# Thin dry oxide on Si(111): count the fast regime once

The oxide thickness $x$ is wanted after 1200 s in dry O$_2$ at 900 °C. Time $t$ starts when oxidation starts, and the wafer then carries an oxide of thickness $x_i$ = 1 nm. Temperature and pressure stay fixed. The growth rate is taken to follow Massoud's form,

$$\frac{dx}{dt}=\frac{B+K_1e^{-t/\tau_1}+K_2e^{-t/\tau_2}}{2x+A},\qquad x(0)=x_i, \tag{1}$$

with all parameters positive and constant. The terms in $K_1$ and $K_2$ are the fast regime.

The wafer is a model Si(111) wafer, and its growth parameters are assumed:

| Parameter | Assumed value |
|---|---|
| $A$ | 200 nm |
| $B$ | 1 nm²/s |
| $K_1$ | 1.5 nm²/s |
| $K_2$ | 1 nm²/s |
| $\tau_1$ | 240 s |
| $\tau_2$ | 1800 s |

All thicknesses below are results of this model. The abbreviation

$$M=K_1\tau_1+K_2\tau_2$$

has the dimension of an area; here $M$ = 2160 nm².

## Wrong attempt

**This section is wrong. Its answer must not be used.**

At late times the exponentials in (1) vanish, and the rate tends to $B/(2x+A)$. Integration of this rate gives the Deal–Grove law with a time shift $\theta$:

$$x^2+Ax=B(t+\theta). \tag{2}$$

The shift is read from the late part of the growth curve, as the limit of $(x^2+Ax)/B-t$ for $t\to\infty$. For the model wafer this limit is $\theta$ = 2361 s.

The fast regime is then "added" by integrating the two decaying terms from 0 to $t$:

$$x^2+Ax=B(t+\theta)+K_1\tau_1\left(1-e^{-t/\tau_1}\right)+K_2\tau_2\left(1-e^{-t/\tau_2}\right). \tag{3}$$

The positive root at 1200 s is $x$ = 21.6 nm. **Wrong answer.**

## The symptom

Set $t=0$ in (3). Both brackets vanish, and $x^2+Ax=B\theta$ remains. Its positive root is 11.2 nm, whereas the wafer started with 1 nm.

Substitution into the rate equation does not reveal the fault. Differentiating (3) gives

$$(2x+A)\frac{dx}{dt}=B+K_1e^{-t/\tau_1}+K_2e^{-t/\tau_2},$$

which is (1). The constant $B\theta$ drops out of the derivative, so a wrong constant passes this check. The initial condition is what fixes the constant.

A second check uses late times. In (3) the brackets tend to 1, so $(x^2+Ax)/B-t$ tends to $\theta+M/B$ = 4521 s. The law therefore fails to return the shift that was put into it.

## The faulty line

The fault is line (3). The shift $\theta$ is a late-time limit, so it already contains the whole contribution of the fast regime. The brackets in (3) add that contribution again.

The limit itself shows this. Integrating $(2x+A)\,dx$ from the start gives $x_i^2+Ax_i$ from the initial oxide, $Bt$ from the steady term, and in the limit

$$\int_0^\infty\left(K_1e^{-t/\tau_1}+K_2e^{-t/\tau_2}\right)dt=K_1\tau_1+K_2\tau_2=M$$

from the decaying terms. Hence

$$\theta=\frac{x_i^2+Ax_i+M}{B}. \tag{4}$$

The part $M/B$ of this shift is the fast regime.

## Mended derivation

**Separate the variables.** Since $2x+A>0$, equation (1) can be written as

$$(2x+A)\,dx=\left(B+K_1e^{-t/\tau_1}+K_2e^{-t/\tau_2}\right)dt.$$

**Integrate between matching limits.** The thickness runs from $x_i$ to $x$ while the time runs from 0 to $t$. The left side gives $x^2+Ax-x_i^2-Ax_i$. On the right, the steady term gives $Bt$, and each decaying term gives

$$\int_0^tK_je^{-t'/\tau_j}\,dt'=K_j\tau_j\left(1-e^{-t/\tau_j}\right),\qquad j=1,2.$$

The growth law is therefore

$$x^2+Ax=G(t), \tag{5}$$

$$G(t)=x_i^2+Ax_i+Bt+K_1\tau_1\left(1-e^{-t/\tau_1}\right)+K_2\tau_2\left(1-e^{-t/\tau_2}\right).$$

**Choose the root.** The two roots of $x^2+Ax-G=0$ have the product $-G$, which is negative. One root is therefore positive and one negative, and the thickness is the positive one:

$$x(t)=-\frac A2+\sqrt{\frac{A^2}{4}+G(t)}. \tag{6}$$

**Check the start.** At $t=0$ the radicand is $(x_i+A/2)^2$, so (6) returns $x(0)=x_i$.

**Insert the numbers.** At 1200 s, $G$ = 2634 nm², and (6) gives $x$ = 12.4 nm.

### If a time shift is wanted

Equation (5) can be written with a shift in two ways.

1. A shift for the initial oxide alone, $\tau_i=(x_i^2+Ax_i)/B$, goes with growing brackets:

$$x^2+Ax=B(t+\tau_i)+K_1\tau_1\left(1-e^{-t/\tau_1}\right)+K_2\tau_2\left(1-e^{-t/\tau_2}\right).$$

2. The late-time shift $\theta$ of (4) goes with subtracted exponentials:

$$x^2+Ax=B(t+\theta)-K_1\tau_1e^{-t/\tau_1}-K_2\tau_2e^{-t/\tau_2}.$$

In the second form, the subtracted terms are the part of the fast regime that is still to come at time $t$. For the model wafer $\tau_i$ = 201 s, against $\theta$ = 2361 s. The wrong law (3) combines the shift of the second form with the brackets of the first.

## Size of the error

Let $x_w$ be the thickness from (3) and $x$ the thickness from (6). By (4), the right side of (3) equals $G(t)+M$. Subtracting (5) from (3) gives

$$(x_w-x)(x_w+x+A)=M,$$

and therefore

$$x_w-x=\frac{M}{x_w+x+A}. \tag{7}$$

| Time (s) | Mended $x$ (nm) | Wrong $x_w$ (nm) | Excess (nm) |
|---|---|---|---|
| 0 | 1 | 11.2 | 10.2 |
| 1200 | 12.4 | 21.6 | 9.23 |
| 14400 | 63.6 | 70.1 | 6.47 |

At 1200 s the wrong law overstates the thickness by 9.23 nm, which is 74.4 percent of the mended value.

Both thicknesses increase with time, so the denominator in (7) grows and the excess falls. It is largest at $t=0$ and tends to zero as $t\to\infty$. The excess in $x^2+Ax$, by contrast, stays equal to $M$ at every time.

The wrong curve starts on the late-time law (2) and climbs away from it, whereas the mended curve starts at $x_i$ and approaches that law from below. Plotted are the thicknesses from (3), (6) and (2) against time for the model wafer, with $x_i$ = 1 nm and the assumed growth parameters held fixed.

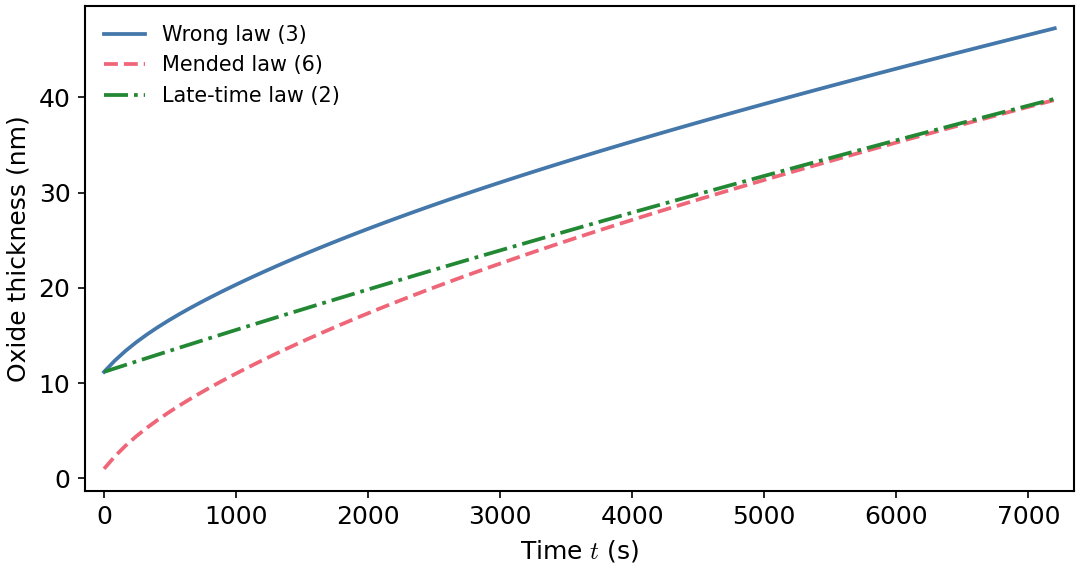

The error also affects the choice of an oxidation time. Since $x_w$ increases from 11.2 nm at $t=0$, the wrong law offers no positive time for a thinner target. The mended law gives a positive time for every target above $x_i$, because $G(t)$ increases without bound from $x_i^2+Ax_i$.